# Surface exponents to first order in ε

**1. What is assumed.** An $n$-component field $S_i$ fills the half-space $\mathbf x=(\boldsymbol\rho,z)$, $z>0$, in $d=4-\varepsilon$ dimensions. Its statistical weight is $e^{-H}$, with

$$H=\int_{z>0}d^dx\left[\frac12(\nabla S)^2+\frac r2S^2+\frac u{24}(S^2)^2\right]+\frac c2\int_{z=0}d^{d-1}\rho\,S^2. \tag{1}$$

Here $S^2=\sum_iS_i^2$, $u>0$, and a positive $c$ suppresses the field at the wall. A length $\ell$ cuts off short distances. The distance from the bulk critical point is $t=r-r_c$, and the correlation length is $\xi\propto|t|^{-\nu}$.

There are three further premises. The exponents are expanded to first order in $\varepsilon$. The distances studied are large compared with $\ell$. The scaling hypothesis of the renormalisation group holds, so logarithms found at a fixed point are the first terms of power laws.

**2. What the exponents mean.** Write $\langle S_iS_j\rangle=\delta_{ij}G$. At $t=0$, two points at fixed heights and large lateral separation $\rho$ have $G\propto\rho^{-(d-2+\eta_\parallel)}$. For $t<0$ the order parameter near the wall grows as $|t|^{\beta_1}$. The special transition lies at a value $c=c_{\rm sp}$, and the ordinary transition at $c>c_{\rm sp}$. The deviation $\tilde c=c-c_{\rm sp}$ enters scaling functions through $\tilde c\,|t|^{-\phi}$, which defines the crossover exponent $\phi$.

**3. Where the image comes from.** Varying (1) and integrating the gradient term by parts gives the boundary condition $\partial_zS=cS$ at $z=0$. Set $u=r=0$, take $c\ge0$, and Fourier transform along the wall, with wave number $p$. The propagator obeys $(-\partial_z^2+p^2)G_0=\delta(z-z')$. Its decaying solution is the bulk one plus a reflected wave:

$$G_0(p;z,z')=\frac1{2p}\left[e^{-p|z-z'|}+R\,e^{-p(z+z')}\right],\qquad R=\frac{p-c}{p+c}. \tag{2}$$

The value of $R$ follows from the boundary condition, which reads $p(1-R)=c(1+R)$. In $d=4$ the first term transforms back to

$$G_b=\frac1{4\pi^2\rho}\int_0^\infty dp\,\sin(p\rho)\,e^{-p|z-z'|}=\frac1{4\pi^2|\mathbf x-\mathbf x'|^2}.$$

For $c=\infty$ (Dirichlet condition) $R=-1$, and for $c=0$ (Neumann condition) $R=+1$. In these two cases the second term is $\mp G_b$ from a source at the mirror point. Neither case contains a length, and they are the free-field forms of the ordinary and the special fixed point.

**4. Why the coupling is that of the bulk.** The image term stays finite when two points merge at $z>0$, so the short-distance renormalisation of $u$ and $t$ comes from $G_b$. Let $V=u(S^2)^2/24$, and let subscripts on $V$ denote derivatives with respect to field components, summed when repeated. Then

$$V_{ij}=\frac u6\left(S^2\delta_{ij}+2S_iS_j\right),\qquad V_{ii}=\frac{n+2}6\,uS^2,\qquad V_{ij}V_{ij}=\frac{n+8}{36}\,u^2(S^2)^2.$$

Raise the cutoff from $\ell$ to $\ell e^{d\tau}$ and merge the pairs of vertices whose separation lies in this shell. Two lines joining such a pair contribute

$$\int_{\rm shell}d^4x\,G_b^2=\frac{2\pi^2\,d\tau}{(4\pi^2)^2}=\frac{d\tau}{8\pi^2}.$$

The second cumulant carries a factor $-\tfrac12$, and the two equivalent lines a factor $\tfrac12$. The density of $H$ therefore changes by

$$-\frac14\,(t\delta_{ij}+V_{ij})(t\delta_{ij}+V_{ij})\,\frac{d\tau}{8\pi^2}.$$

Define $g=u\ell^\varepsilon/16\pi^2$ and measure $t$ in units of $\ell^{-2}$. Reading off the coefficients of $(S^2)^2/24$ and $S^2/2$, and adding the change of units, gives

$$\frac{dg}{d\tau}=\varepsilon g-\frac{n+8}3g^2,\qquad\frac{dt}{d\tau}=(2-\lambda)\,t,\qquad\lambda=\frac{n+2}3\,g.$$

The flow is attracted to $g^*=3\varepsilon/(n+8)$. From here on $\lambda$ takes its fixed-point value:

$$\lambda=\frac{n+2}{n+8}\,\varepsilon,\qquad\nu=\frac1{2-\lambda}=\frac12+\frac\lambda4+O(\varepsilon^2). \tag{3}$$

Since $g^*$ is of order $\varepsilon$, the $\varepsilon$-dependence of a loop integral affects the exponents at order $\varepsilon^2$. This justifies evaluating the loops in $d=4$.

One line joining two quartic vertices yields a term of sixth order in $S$, which decays under rescaling. Three lines shift $r_c$ and correct the gradient term at order $g^2$. The bulk field thus keeps the scaling dimension $\Delta=(d-2)/2$ to first order.

**5. What the wall adds at first order.** The first-order correction to $G$ closes two legs of one vertex on each other. This adds $\tfrac12V_{ii}G_0(\mathbf x,\mathbf x)$ to the density of $H$. The bulk part of $G_0(\mathbf x,\mathbf x)$ is a constant and is cancelled by setting $r=r_c$. The image part follows from (2) with $k=pz$:

$$\int\frac{d^3p}{(2\pi)^3}\frac{R\,e^{-2pz}}{2p}=\frac{f(cz)}{16\pi^2z^2},\qquad f(w)=4\int_0^\infty dk\,k\,\frac{k-w}{k+w}\,e^{-2k}.$$

Because $4\int_0^\infty k\,e^{-2k}dk=1$, the limits are $f(0)=1$ and $f(\infty)=-1$. Writing $(k-w)/(k+w)=1-2w/(k+w)$ gives, by dominated convergence,

$$f(w)=1-8w\int_0^\infty dk\,\frac{k\,e^{-2k}}{k+w}=1-4w+o(w)\qquad(w\to0^+). \tag{4}$$

The added density has the form $\tfrac12U(z)S^2$. To first order in $\lambda$ the critical correlation function therefore solves

$$\left[-\partial_z^2+p^2+U(z)\right]G=\delta(z-z'),\qquad U(z)=\frac{\lambda\,f(cz)}{2z^2}. \tag{5}$$

At either fixed point $U$ scales as $z^{-2}$, like $\partial_z^2$, so it changes the powers in the solutions.

How does the potential pass from one fixed point to the other? The plot shows $f=2z^2U/\lambda$, which for $c>0$ depends only on the scaled height $w=cz$: it falls steadily from the Neumann value $+1$ to the Dirichlet value $-1$ and changes sign at $w$ = 0.78. The same wall thus gives the positive potential of the special transition at heights $z\ll1/c$ and the negative one of the ordinary transition at $z\gg1/c$.

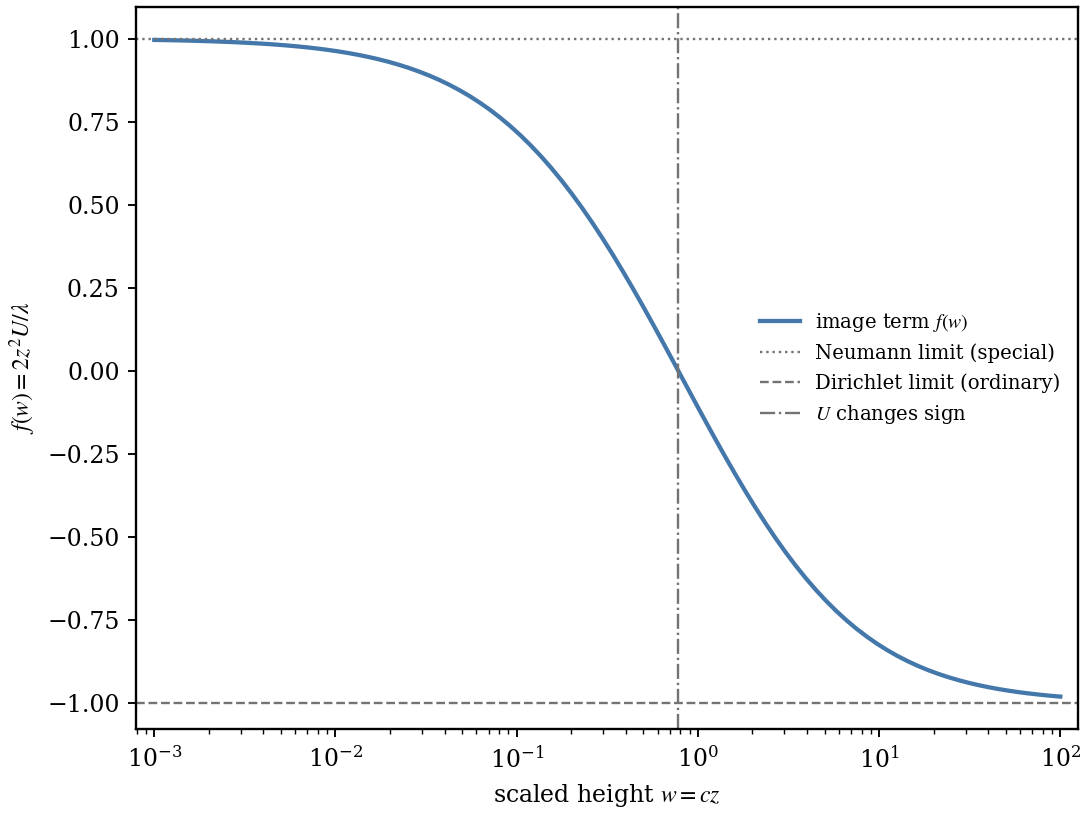

**6. Which root belongs to which transition.** At $p=0$ the homogeneous equation is $\psi''=U\psi$. For $f=\mp1$ it is solved by $\psi=z^\theta$ with

$$\theta(\theta-1)=\mp\frac\lambda2.$$

At the ordinary transition $f\to-1$ for $z\gg1/c$, and the roots are $1-\lambda/2$ and $\lambda/2$. The larger root dominates far from the wall and continues the Dirichlet solution $\psi=z$.

At the special transition $f=1$, and the roots are $-\lambda/2$ and $1+\lambda/2$. The smaller root continues the Neumann solution $\psi=1$. It governs large $z$ when the amplitude of the other power vanishes, and this condition fixes $c_{\rm sp}$. Implement the cutoff by setting $U=0$ for $z<\ell$, where then $\psi=1+cz$. Matching $\psi'/\psi=\theta/\ell$ at $z=\ell$ gives the cutoff-dependent value $c_{\rm sp}=-\lambda/2\ell$ to first order. The powers themselves do not contain $\ell$:

$$\theta^{\rm ord}=1-\frac\lambda2,\qquad\theta^{\rm sp}=-\frac\lambda2. \tag{6}$$

**7. How a power of the height becomes a power of the lateral distance.** Put $\mu=\theta-\tfrac12$, so that $U=(\mu^2-\tfrac14)/z^2$. Equation (5) is then a modified Bessel equation. The solution that behaves as $z^\theta$ near the wall and decays far from it is

$$G(p;z,z')=\sqrt{zz'}\,I_\mu(pz_<)\,K_\mu(pz_>),$$

where $z_<$ and $z_>$ are the smaller and the larger height. The Wronskian $I_\mu'(x)K_\mu(x)-I_\mu(x)K_\mu'(x)=1/x$ supplies the unit jump in slope required by the delta function.

Now insert $K_\mu=\pi(I_{-\mu}-I_\mu)/(2\sin\pi\mu)$. The product $I_\mu I_{-\mu}$ is a power series in $p^2$ and produces no power-law tail in $\rho$. The remaining product gives a leading term proportional to $(zz')^\theta p^{2\theta-1}$. By dimensional analysis, its Fourier transform in $d-1$ dimensions is

$$G\propto\frac{(zz')^\theta}{\rho^{\,d-2+2\theta}}\qquad(\rho\gg z,z').$$

Hence $\eta_\parallel=2\theta$, and (3) and (6) give

$$\boxed{\eta_\parallel^{\rm ord}=2-\frac{n+2}{n+8}\,\varepsilon,\qquad\eta_\parallel^{\rm sp}=-\frac{n+2}{n+8}\,\varepsilon.} \tag{7}$$

The same formula shows that a field near the wall carries a factor $z^\theta$ and has the surface scaling dimension $\Delta_1=\Delta+\theta$.

**8. The step to $\beta_1$.** In the ordered phase, scaling gives the profile $\langle S\rangle=\xi^{-\Delta}M(z/\xi)$. For $z\ll\xi$ it must carry the factor $z^\theta$, so at fixed height it is proportional to $\xi^{-\Delta_1}$. Therefore

$$\beta_1=\nu\Delta_1=\frac\nu2\,(d-2+\eta_\parallel).$$

At the ordinary transition this is $(4-\varepsilon-\lambda)/(4-2\lambda)$, which expands to $1-(\varepsilon-\lambda)/4$. At the special transition it is $(2-\varepsilon-\lambda)/(4-2\lambda)$, in which $\lambda$ cancels at first order. With $\varepsilon-\lambda=6\varepsilon/(n+8)$,

$$\boxed{\beta_1^{\rm ord}=1-\frac{3\varepsilon}{2(n+8)},\qquad\beta_1^{\rm sp}=\frac12-\frac\varepsilon4.} \tag{8}$$

**9. The crossover exponent needs its own calculation.** A small $c$ changes both the boundary condition and the potential, which by (4) becomes

$$U=\frac\lambda{2z^2}-\frac{2\lambda c}z\qquad(\ell<z\ll1/c).$$

Put $\psi=1+cz+\lambda\psi_1$ and keep first order in $\lambda$ and in $c$. Then

$$\psi_1''=\frac1{2z^2}+\frac c{2z}-\frac{2c}z=\frac1{2z^2}-\frac{3c}{2z}.$$

Integrate twice with $\psi_1(\ell)=\psi_1'(\ell)=0$, and write $L=\ln(z/\ell)$:

$$\psi_1=\frac{z-\ell}{2\ell}-\frac L2-\frac{3c}2\,(zL-z+\ell).$$

The term $z/2\ell$ turns $c$ into $\tilde c=c+\lambda/2\ell$, in agreement with comment 6. In terms already of order $\lambda$, $c$ may be replaced by $\tilde c$. Thus

$$\psi=A\left(1-\frac\lambda2L\right)+B\,\tilde c\,z\left(1-\frac{3\lambda}2L\right), \tag{9}$$

where $A=1-\lambda/2-3\lambda\tilde c\ell/2$ and $B=1+3\lambda/2$ are independent of $z$.

The function $\psi$ carries the $z$-dependence of $G$ for $z<z'$ and $p\to0$. It therefore has the scaling form $z^\theta F(\tilde c\,z^{y_c})$, where $y_c$ is the scaling exponent of $\tilde c$. The first two terms of this form in $\tilde c$ go as $z^\theta$ and $z^{\theta+y_c}$. Comparing their logarithms with (9) gives $\theta=-\lambda/2$ again, and $\theta+y_c-1=-3\lambda/2$. Hence

$$y_c=1-\lambda.$$

Away from $t=0$ the scaling variable is $\tilde c\,\xi^{y_c}$, so $\phi=\nu y_c=(1-\lambda)/(2-\lambda)$. To first order,

$$\boxed{\phi=\frac12-\frac\lambda4=\frac12-\frac{n+2}{4(n+8)}\,\varepsilon.} \tag{10}$$

**10. The term that decides the sign.** With $U$ frozen at $\lambda/2z^2$, the exponent $y_c$ would be the difference of the two special roots, $1+\lambda$. The response of the loop to $c$ adds $-2\lambda$ and reverses the sign of the correction.

This response can be checked in real space. The Neumann propagator between a wall point and an interior point is $2G_b$, because source and image coincide. One insertion of the surface term of (1) therefore changes $G_0(\mathbf x,\mathbf x)$ by

$$-c\int d^3\rho\left[\frac2{4\pi^2(\rho^2+z^2)}\right]^2=-\frac c{4\pi^2z}.$$

This equals $-4cz/(16\pi^2z^2)$, the linear term found in (4).

**11. What the exponents mean for a chain.** The results are rational in $n$ and can be continued to $n=0$. There the de Gennes correspondence states that

$$G(\mathbf x,\mathbf x')=\int_0^\infty dN\,e^{-rN}Z_N(\mathbf x,\mathbf x').$$

Here $Z_N$ is the partition function of one chain with ends at $\mathbf x$ and $\mathbf x'$, and $N$ is proportional to its number of segments. The coupling $u>0$ is the segment repulsion in a good solvent. Contact with the wall is weighted by $e^{-cm}$, where $m$ measures the number of contacts. The ordinary transition describes a repelling wall, and the special transition the adsorption threshold. Since $N$ is conjugate to $t$, the chain size grows as $N^\nu$.

Fix one end and integrate over the other. Scaling gives $\int d^dx'\,G\propto\xi^{d-2\Delta}=t^{-2\nu}$ for an end fixed in the bulk. For an end fixed next to the wall it gives $\xi^{d-\Delta-\Delta_1}=t^{-\nu(2-\theta)}$. Inverting the Laplace transforms yields

$$\frac{Z_N^{\rm wall}}{Z_N^{\rm bulk}}\propto N^{-\nu\theta},\qquad(\nu\theta)^{\rm ord}=\frac12,\qquad(\nu\theta)^{\rm sp}=-\frac\lambda4, \tag{11}$$

to first order. Near the threshold this anchoring weight is multiplied by a scaling function $\Psi(\tilde cN^\phi)$, with $\Psi(0)=1$. The crossover from repulsion to adsorption thus has a width in $c$ proportional to $N^{-\phi}$.

At zeroth order, (2) with $p=\sqrt t$ gives $\int dz'\,G_0(0,z')=1/[\sqrt t(\sqrt t+c)]$. Its term linear in $c$ inverts to $-2c\sqrt{N/\pi}$, so $\Psi'(0)=-2/\sqrt\pi+O(\varepsilon)$ is nonzero. At the threshold, therefore,

$$\langle m\rangle=-\frac{\partial\ln Z_N^{\rm wall}}{\partial c}\propto N^\phi. \tag{12}$$

**12. Numbers for polyethylene at a wall.** Model polyethylene in a good solvent as a self-repelling chain with an assumed segment of 10 CH₂ units, each of mass 14 amu. Chains of mass 1.4 × 10⁴ amu and 1.4 × 10⁶ amu then have 100 and 10000 segments. Both are taken to be isolated and to obey the power laws above. The results belong to this model, with each exponent truncated after first order and evaluated at $n=0$, $\varepsilon=1$.

Equation (3) gives $\lambda$ = 0.25 and $\nu$ = 0.5625. Equation (7) gives $\eta_\parallel^{\rm ord}$ = 1.75 and $\eta_\parallel^{\rm sp}$ = −0.25. Equations (8) and (10) give $\beta_1^{\rm ord}$ = 0.8125, $\beta_1^{\rm sp}$ = 0.25 and $\phi$ = 0.4375.

Amplitudes and the segment size cancel when the long chain is compared with the short one. The table lists these ratios, with the ideal chain ($u=0$, hence $\lambda=0$) in the last column.

| Quantity, long chain over short chain | Power law | Good solvent | Ideal chain |
|---|---|---|---|
| Chain size | $N^\nu$ | 13.3 | 10 |
| Anchoring weight, repelling wall | $N^{-(\nu\theta)^{\rm ord}}$ | 0.100 | 0.100 |
| Anchoring weight, threshold | $N^{-(\nu\theta)^{\rm sp}}$ | 1.33 | 1 |
| Contacts at the threshold | $N^\phi$ | 7.50 | 10 |
| Width of the crossover | $N^{-\phi}$ | 0.133 | 0.100 |

In the model, a chain 100 times longer makes 7.50 times as many wall contacts at the adsorption threshold, against 10 times for the ideal chain. Self-repulsion thus slows both the growth of the contact number and the sharpening of the adsorption crossover with chain length.